# Range and escape of lithium-7 ions from a boron-doped film

**Lecturer:** A model SRAM carries a boron-doped oxide film of thickness $t_1$ = 500 nm. Neutron capture on boron-10 in the film releases lithium-7 ions of 0.84 MeV, and those that leave through the lower face enter the silicon with the storage nodes. Two parameters are unknown: the range $R$ of the ions in the film, and the number $n$ of ions released per unit volume during the exposure. Here are counts of ions leaving through the upper face, made for this exercise and rounded to the nearest 10.

| film | thickness (nm) | lithium ions counted |
|---|---|---|
| thin | 500 | $C_1$ = 10040 |
| thick | 5000 | $C_2$ = 20850 |

The counting window has area $A$ = 1 cm². The standard uncertainty of $t_1$ is $\sigma_t$ = 10 nm.

**Student:** You count at the upper face, but the silicon is below. What do I learn about the lower face?

**Lecturer:** We take emission as isotropic and uniform through the film. Reflection in the midplane then exchanges the two faces and leaves the source unchanged, so the same fraction leaves through each.

**Student:** I want the other premises before any fit.

**Lecturer:** There are four.

- Each ion travels straight and stops after the length $R$, which is the same in both films.
- Both films have the same $n$.
- The films are laterally uniform and extend beyond the window by more than $R$, so ions lost sideways from above or below the window are balanced by ions gained.
- The detector counts every lithium ion that crosses the window, whatever energy it has left, and nothing else.

## From geometry to counts

**Student:** Half the ions start upwards. Why isn't the escape fraction simply one half?

**Lecturer:** Some of them stop on the way. Let an ion start at depth $z$ below the upper face, at an angle $\theta$ to the outward normal. Its path to the face is $z/\cos\theta$, so it escapes if $\cos\theta > z/R$. For isotropic emission $\mu=\cos\theta$ is uniform between $-1$ and $1$, with density $1/2$. For $z\le R$ the escape probability is therefore

$$p(z)=\int_{z/R}^{1}\frac{d\mu}{2}=\frac12\left(1-\frac zR\right),$$

and for $z>R$ it is zero.

**Student:** That depends on depth, and the detector doesn't know the depth.

**Lecturer:** So we average over the film. For $t\le R$,

$$P(t)=\frac1t\int_0^t p(z)\,dz=\frac12\left(1-\frac{t}{2R}\right).$$

For $t\ge R$ the integral stops at $z=R$, where it has reached $R/4$, and $P(t)=R/(4t)$. The two forms agree at $t=R$, where both give $1/4$.

**Student:** The thick film holds 10 times as much boron per unit area. Shouldn't its count contain its thickness?

**Lecturer:** The expected count is $C(t)=nAt\,P(t)$. If the thick film is thicker than $R$, the factor $t$ cancels:

$$C_2=\frac{nAR}{4}.$$

Ions released deeper than $R$ don't reach the upper face. If the thin film is thinner than $R$,

$$C_1=\frac{nAt_1}{2}\left(1-\frac{t_1}{2R}\right).$$

## Which branch applies?

**Student:** You've placed $R$ between the two thicknesses before knowing $R$. That looks circular.

**Lecturer:** The data can test it. Suppose first that both films were at least as thick as $R$. Both expected counts would then be $nAR/4$. The measured counts differ by 62 standard deviations of their difference, taking the counts as independent Poisson variables with variances estimated by the counts themselves. We reject that case.

**Student:** And if both films were thinner than $R$?

**Lecturer:** Write $x=t_1/R$ and $k=t_2/t_1$. In that case $x\le 1/k$ and

$$\frac{C_2}{C_1}=\frac{k(2-kx)}{2-x},\qquad \frac{d}{dx}\frac{C_2}{C_1}=\frac{2k(1-k)}{(2-x)^2}<0 .$$

The ratio falls with $x$, so its smallest value is at $x=1/k$, namely $k^2/(2k-1)$. For our films this bound is 5.26. The measured ratio is 2.08, with a standard deviation of 0.025 from counting. We reject this case too, and $t_1<R<t_2$ remains.

## Solving for the two parameters

**Student:** Two counts, two unknowns. Do I need a numerical fit?

**Lecturer:** Divide the counts, and $n$ and $A$ cancel:

$$r=\frac{C_1}{C_2}=2x-x^2=1-(1-x)^2 .$$

**Student:** That's a quadratic, so there are two roots.

**Lecturer:** They are $x=1\pm\sqrt{1-r}$. The upper sign gives $x>1$, which contradicts $t_1<R$. Hence

$$x=1-\sqrt{1-r},\qquad R=\frac{t_1}{x},\qquad n=\frac{4C_2}{AR}.$$

The data give $r$ = 0.4815 and $x$ = 0.2800. The range is $R$ = 1790 nm, and the release density is $n$ = 4.67 × 10⁸ per cm³.

**Student:** Put them back. I don't trust an inversion that hasn't been run forwards.

**Lecturer:** With these values the thin-film formula returns 10040 ions and the thick-film formula 20850. These are the two data. With two data and two parameters the agreement checks the algebra; it doesn't test the premises.

The expected count $C(t)$ is plotted against the film thickness $t$, with $R$ = 1790 nm, $n$ = 4.67 × 10⁸ per cm³ and $A$ = 1 cm² held fixed. It rises ever more slowly up to $t=R$ and is constant beyond. The two measured counts lie on the curve, one on each branch, because they were used to determine $R$ and $n$.

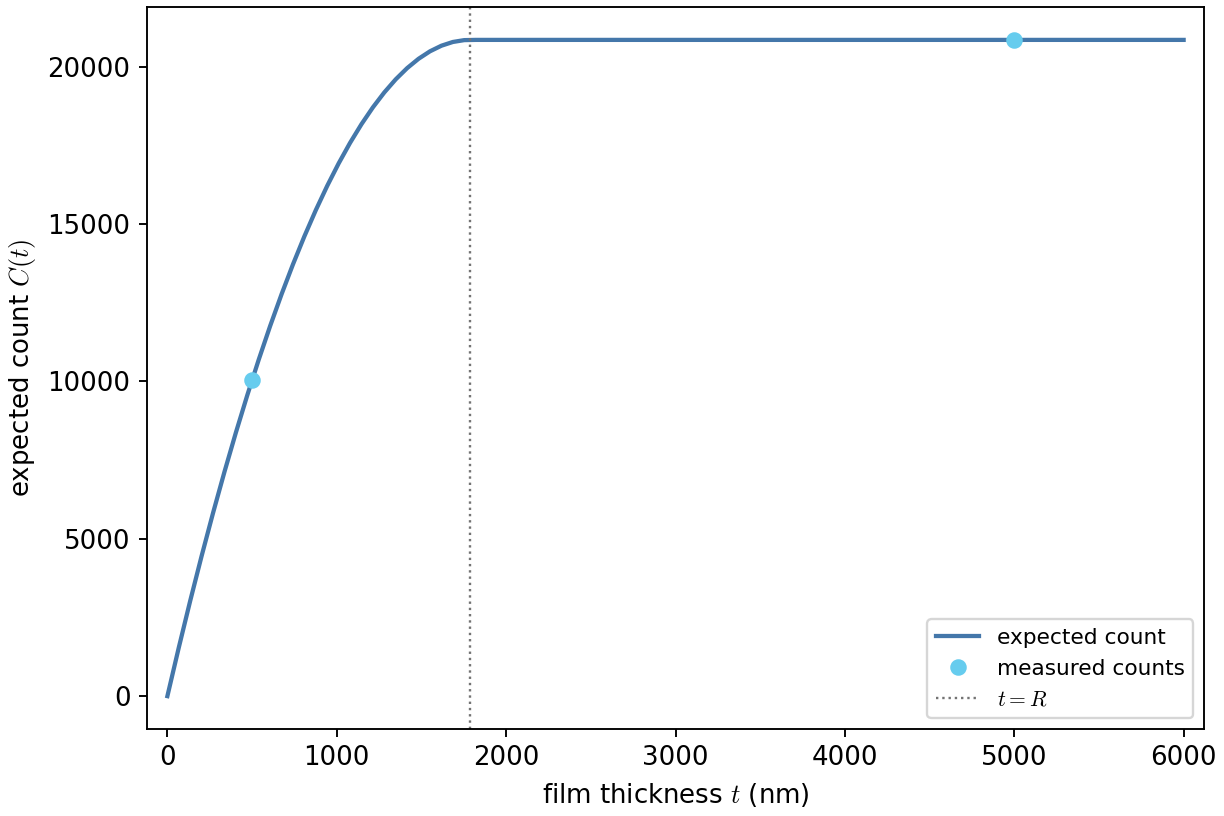

## How errors in the counts reach the range

**Student:** The relative error of $r$ is easy. Can I just copy it to $R$?

**Lecturer:** First find the factor between them. Differentiating $r=2x-x^2$ gives $dr=2(1-x)\,dx$, so

$$\frac{dx}{x}=\kappa\,\frac{dr}{r},\qquad \kappa=\frac{r}{2x(1-x)}=\frac{2-x}{2(1-x)} .$$

Here $\kappa$ = 1.19, so copying the error would make it too small. Since $\ln R=\ln t_1-\ln x$, to first order in the errors

$$\frac{dR}{R}=\frac{dt_1}{t_1}-\kappa\left(\frac{dC_1}{C_1}-\frac{dC_2}{C_2}\right).$$

The counts have variances $C_1$ and $C_2$, and the thickness error is independent of both. Therefore

$$\left(\frac{\sigma_R}{R}\right)^2=\left(\frac{\sigma_t}{t_1}\right)^2+\kappa^2\left(\frac1{C_1}+\frac1{C_2}\right).$$

The thickness contributes 2.0 % and counting 1.5 %. Together they give 2.5 %, or $\sigma_R$ = 44 nm.

**Student:** You rounded the counts. Where is that error?

**Lecturer:** Rounding moves each count by at most 5. In the worst case the two shifts have opposite signs, and the same first-order formula moves $R$ by 1.6 nm. That is smaller than $\sigma_R$, and I leave it out of the sum.

**Student:** A thicker thin film would give more counts. Wouldn't that give a better range?

**Lecturer:** Two effects compete. Keep the exposure, the window and the thick film fixed, and vary $t_1$. Using $C_1=C_2\,x(2-x)$, the counting part of the relative variance is

$$\frac{1}{C_2}\left(\frac{2-x}{2(1-x)}\right)^2\left(1+\frac{1}{x(2-x)}\right).$$

It diverges as $x\to0$, where $C_1$ vanishes, and as $x\to1$, where the ratio $C_1/C_2$ stops responding to $R$ because $dr/dx=2(1-x)$ vanishes. With $w=1-x$ it becomes

$$\frac{(1+w)(2-w^2)}{4C_2\,w^2(1-w)},$$

and setting its logarithmic derivative to zero gives

$$w^3-2w^2-2w+2=0 .$$

The left side falls from $2$ at $w=0$ to $-1$ at $w=1$, and its derivative $3w^2-4w-2$ is negative between them. There is one root in the interval, and it gives $x$ = 0.311. With the inferred $R$, the smallest counting error belongs to a film of 556 nm.

## The errors are correlated

**Student:** For $n=4C_2/(AR)$ I'd add the relative errors of $C_2$ and $R$ in quadrature. Any objection?

**Lecturer:** Yes: $R$ was computed from $C_2$, so their errors are not independent. Taking $A$ as exact, go back to the data:

$$\frac{dn}{n}=\frac{dC_2}{C_2}-\frac{dR}{R}=\kappa\frac{dC_1}{C_1}+(1-\kappa)\frac{dC_2}{C_2}-\frac{dt_1}{t_1}.$$

Squaring the independent terms and averaging gives

$$\left(\frac{\sigma_n}{n}\right)^2=\frac{\kappa^2}{C_1}+\frac{(\kappa-1)^2}{C_2}+\left(\frac{\sigma_t}{t_1}\right)^2 .$$

This is 2.33 %, while your sum gives 2.57 %. Your relative variance is too large by $2\kappa/C_2$, the covariance term it omits.

**Student:** Then the escape fraction must be worse still. It contains both $t_1$ and $R$, and each has an error.

**Lecturer:** Insert the solution for $x$ into $P$:

$$P(t_1)=\frac12-\frac x4=\frac{1+\sqrt{1-r}}{4}.$$

The thickness has disappeared. An error in $t_1$ changes the inferred $R$ in the same proportion and leaves $t_1/R$ alone. What remains is

$$\sigma_P=\frac{\sigma_x}{4}=\frac{\kappa x}{4}\sqrt{\frac1{C_1}+\frac1{C_2}} .$$

**Student:** So treating $t_1$ and $R$ as independent would overstate the error?

**Lecturer:** It would give 0.0022 instead of 0.0010. The escape fraction is 0.4300, with a relative uncertainty of 0.24 %, smaller than that of the range.

**Student:** What does that say about the silicon?

**Lecturer:** By the midplane symmetry, a fraction $P$ of the ions released in the thin film enters the silicon. An equal fraction leaves upwards, and the remaining $1-2P=x/2$, here 14.0 %, stops in the film. The results for this model film, with standard uncertainties, are:

| quantity | value | uncertainty |
|---|---|---|
| range $R$ (nm) | 1790 | 44 |
| release density $n$ (cm⁻³) | 4.67 × 10⁸ | 1.1 × 10⁷ |
| escape fraction $P$ through one face | 0.4300 | 0.0010 |